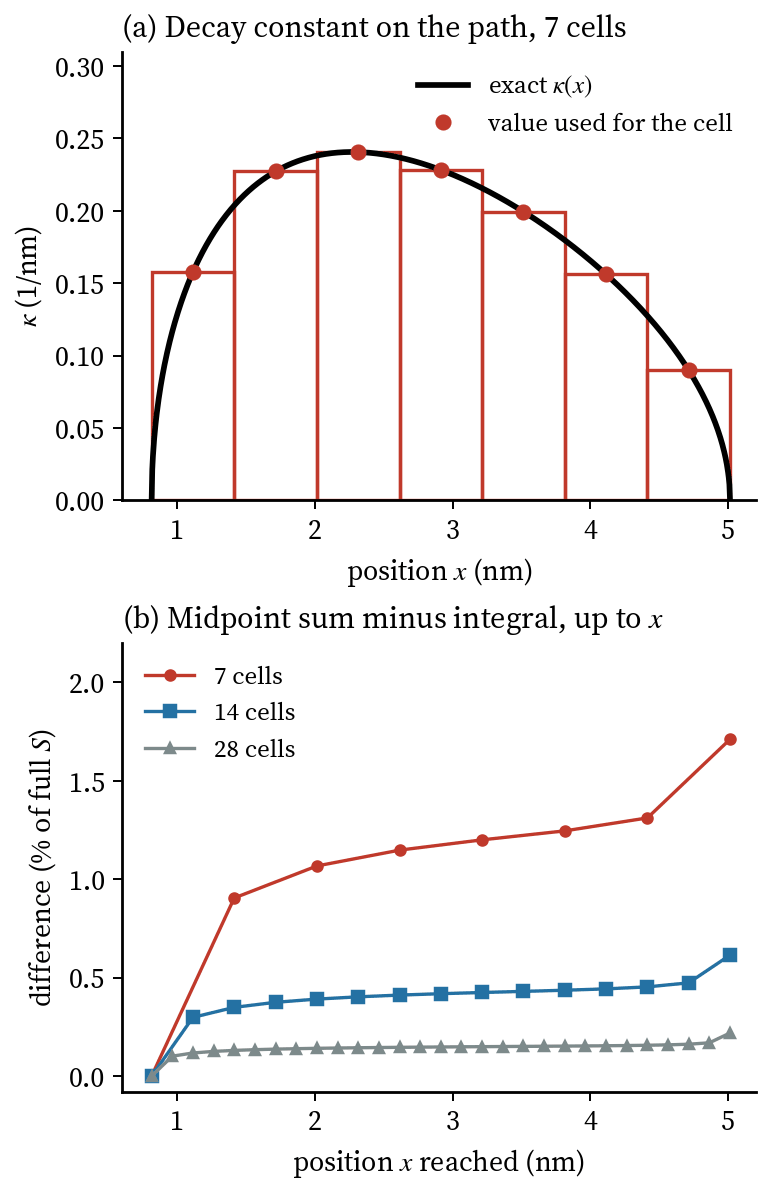

**Wanjiru:** This is an electron tunnelling through the band gap of a model transistor, with material values close to indium arsenide. The WKB exponent is $S = 2\int \kappa\,dx$, and the program replaces the integral by rectangles. Panel (b) says that the midpoint rule has lost its second order. Halving the cells should divide the error by four, but at the right-hand end red stands at 1.7 % and blue at 0.6 %. That's less than a factor of three.

**Tomasi:** I read the same panel as showing that the rule is second order along most of the path.

**Wanjiru:** The totals say otherwise.

**Tomasi:** The totals mix two kinds of cell. The curves are running errors, so a rise between two positions is the error made between them. Take the red curve from its second marker, near 1.4 nm, to its last but one, near 4.4 nm. Read the rise. Now do the same for blue between the same two positions.

**Wanjiru:** Blue rises by a quarter as much. So there's my factor of four, in the middle five red cells. The rest must come from the two outer ones.

**Tomasi:** And in (a) you can see what is special there: the black curve leaves the axis vertically. Close to a turning point, $\kappa$ grows as the square root of the distance $s$ from it. The usual error estimate needs a bounded second derivative, which $\sqrt{s}$ doesn't have at $s=0$.

**Wanjiru:** Let me try one end cell of width $h$. The exact area under $\sqrt{s}$ is $\tfrac{2}{3}h^{3/2}$. The midpoint rectangle gives $h\sqrt{h/2} \approx 0.707\,h^{3/2}$, about 6 % too much, whatever $h$ is!

**Tomasi:** Yes, a smaller end cell is just as wrong in proportion. It only has less area to be wrong about. Halving $h$ divides that error by $2^{3/2} \approx 2.8$, and with fine cells this slower part dominates the total.

**Wanjiru:** Then 56 cells should bring the grey curve's final 0.22 % down to about 0.08 %. Does it matter for the transmission?

**Tomasi:** With $S \approx 1.53$, the seven-cell error adds about 0.026 to the exponent, so $T = e^{-S}$ comes out some 2.6 % low. At so small an $S$, the WKB prefactor of 1 is itself a rough guess, so extra cells improve the integral more than the physics.

**Wanjiru:** If I still want the integral right, I'd rather not refine the middle just to repair the ends.

**Tomasi:** Change the variable. For a path of length $L$ starting at $x_a$, put $x = x_a + \tfrac{L}{2}(1-\cos\theta)$ and use equal steps in $\theta$ from 0 to $\pi$. The points crowd towards both turning points, and the factor $\sin\theta$ from $dx$ makes the integrand smooth there. The same midpoint rule then has no square-root ends to trip over.

Time and hardware: the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
